## Worked problem: elongation limit of a solder bar with an area defect

### Statement

A round model bar of solder is pulled in tension. It represents eutectic Sn-Pb at a high strain rate through an assumed rate exponent $m$ = 0.2. Its material constants are assumed, so the results belong to the model and are not measured properties of the alloy.

The true stress $\sigma$ and the true strain rate $\dot\varepsilon$ obey

$$\sigma = K\,\dot\varepsilon^{\,m},$$

with constant $K$ and $m$, and hence without strain hardening. The constant $K$ is fixed by an assumed flow stress $\sigma_r$ = 50 MPa at the rate $\dot\varepsilon_r$ = 0.1 s⁻¹.

The bar has two parts:

- a uniform part of initial length $L_0$ = 20 mm and initial diameter $d_0$ = 2 mm, with initial area $A_0$;
- a defect section of initial area $(1-f)A_0$, with $f$ = 0.02.

A constant axial force $F$ = 160 N acts from $t=0$. The plastic flow conserves volume, elastic strain and inertia are set to zero, the temperature is constant, and the stress in each section is uniaxial and uniform. Failure means that the area of the defect section reaches zero.

1. Derive the engineering elongation of the uniform part at failure, and evaluate it together with the final length of this part.
2. Find the time to failure and follow the growth of the defect up to it.
3. Repeat the elongation for an assumed exponent $m$ = 0.5 with the same defect.
4. For $m$ = 0.2, find the largest $f$ with which the uniform part can double its length.

### Solution

**1. Elongation at failure.** Let $A$ be the current area of either section. Volume conservation makes the length of a material element proportional to $1/A$, so its true strain rate is

$$\dot\varepsilon = -\frac{1}{A}\frac{dA}{dt}.$$

Both sections carry the same force, $F = \sigma A = K\dot\varepsilon^{\,m}A$. Solving for the rate gives

$$-\frac{1}{A}\frac{dA}{dt} = \left(\frac{F}{KA}\right)^{1/m}
\quad\Longrightarrow\quad
-A^{1/m-1}\,dA = \left(\frac{F}{K}\right)^{1/m}dt .$$

The right-hand side is the same for the uniform part, with area $A_u$, and for the defect, with area $A_d$. Integration from $0$ to $t$ therefore gives equal left-hand sides:

$$m\left[A_0^{1/m}-A_u^{1/m}\right] = m\left[(1-f)^{1/m}A_0^{1/m}-A_d^{1/m}\right].$$

This step holds for any positive force history $F(t)$, since the time integral of $(F/K)^{1/m}$ is common to both sections. At failure $A_d = 0$, and

$$\frac{A_u}{A_0} = \left[1-(1-f)^{1/m}\right]^{m}.$$

The length of the uniform part is $L_u = L_0A_0/A_u$. Its engineering elongation $e = L_u/L_0-1$ at failure is

$$\boxed{\,e_{\max} = \left[1-(1-f)^{1/m}\right]^{-m}-1\,}$$

The constant $K$ and the force have dropped out. With the data,

$$(1-f)^{1/m} = (1-0.02)^{1/0.2} = 0.904,$$

$$e_{\max} = \left[1-0.904\right]^{-0.2}-1 = 0.598.$$

The uniform part stretches by 59.8 %, from 20 mm to

$$L_u = L_0(1+e_{\max}) = 32.0\ \text{mm}.$$

**2. Time to failure.** The initial area and the initial stress of the uniform part are

$$A_0 = \frac{\pi d_0^2}{4} = 3.14\ \text{mm}^2,
\qquad
\sigma_0 = \frac{F}{A_0} = 50.9\ \text{MPa}.$$

The reference pair gives $K = \sigma_r/\dot\varepsilon_r^{\,m}$ = 79.2 MPa s$^m$. The initial strain rate of the uniform part follows as

$$\dot\varepsilon_0 = \left(\frac{\sigma_0}{K}\right)^{1/m}
= \dot\varepsilon_r\left(\frac{\sigma_0}{\sigma_r}\right)^{1/m}
= 0.110\ \text{s}^{-1}.$$

Since $(F/K)^{1/m} = \dot\varepsilon_0A_0^{1/m}$, integration for the defect from its initial area to zero gives

$$m(1-f)^{1/m}A_0^{1/m} = \dot\varepsilon_0A_0^{1/m}\,t_f
\quad\Longrightarrow\quad
t_f = \frac{m(1-f)^{1/m}}{\dot\varepsilon_0} = 1.65\ \text{s}.$$

Stopping the same integrals at an earlier time $t$ gives the two areas:

$$\frac{A_u}{A_0} = \left[1-(1-f)^{1/m}\frac{t}{t_f}\right]^m,
\qquad
\frac{A_d}{A_0} = (1-f)\left[1-\frac{t}{t_f}\right]^m.$$

Equal forces also fix the ratio of the strain rates, $\dot\varepsilon_d/\dot\varepsilon_u = (A_u/A_d)^{1/m}$. The path to failure is then:

| $t/t_f$ | $t$ (s) | Elongation of uniform part (%) | $A_d/A_u$ | $\dot\varepsilon_d/\dot\varepsilon_u$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 0.980 | 1.11 |
| 1/2 | 0.824 | 12.8 | 0.962 | 1.21 |
| 9/10 | 1.48 | 39.9 | 0.865 | 2.06 |
| 1 | 1.65 | 59.8 | 0 | diverges |

During the last tenth of the life, the area ratio falls from 0.865 to zero. The uniform part still extends in this interval, because its own area stays positive and it carries the full force.

**3. Effect of the rate exponent.** For $m$ = 0.5 and the same $f$ = 0.02,

$$e_{\max} = \left[1-(1-0.02)^{1/0.5}\right]^{-0.5}-1 = 4.03.$$

This is an elongation of 403 %, compared with 59.8 % for $m$ = 0.2. The force balance shows the cause: a given area ratio produces a strain-rate ratio with exponent $1/m$, so the larger $m$ weakens the concentration of strain in the defect.

**4. Admissible defect for doubled length.** Solving the boxed formula for $f$ gives

$$f = 1-\left[1-(1+e_{\max})^{-1/m}\right]^m.$$

Doubling means $e_{\max}=1$. For $m$ = 0.2,

$$f_* = 1-\left[1-2^{-1/m}\right]^m,$$

which equals 0.633 % of the initial area. As $f$ rises, $(1-f)^{1/m}$ falls and so does $e_{\max}$. Hence $f_*$ is the largest admissible defect, and at $f=f_*$ the doubled length is reached as the limit at failure.

The elongation at failure falls as the defect grows, and the curve for $m$ = 0.2 crosses the line of doubled length at $f_*$, while the curve for $m$ = 0.5 stays above that line over the whole range shown. Plotted is $e_{\max}$ from the boxed formula against $f$ on logarithmic axes, with $m$ held fixed along each curve.

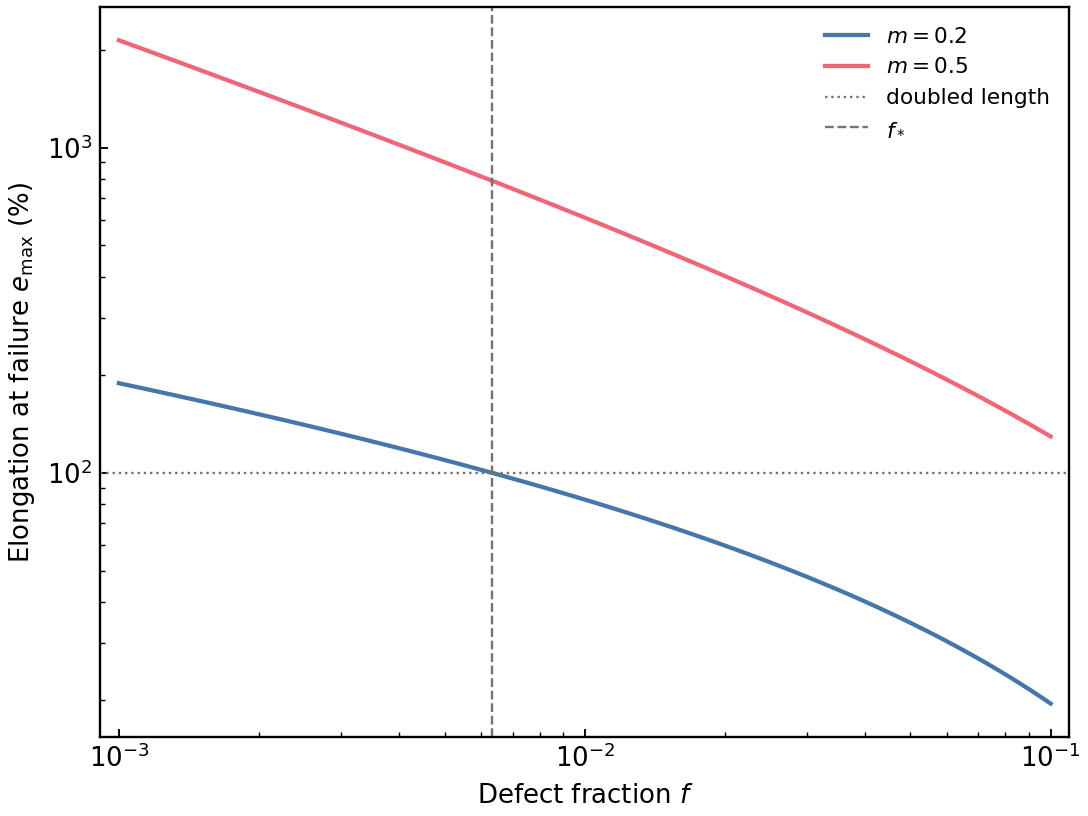

For a round section, the corresponding shortfall in diameter is

$$\Delta d = d_0\left(1-\sqrt{1-f_*}\right) = 6.34\ \mu\text{m}.$$

The original defect has $f$ = 0.02, or 2 % of the area, which exceeds $f_*$. The bar of part 1 therefore fails before its uniform part has doubled in length.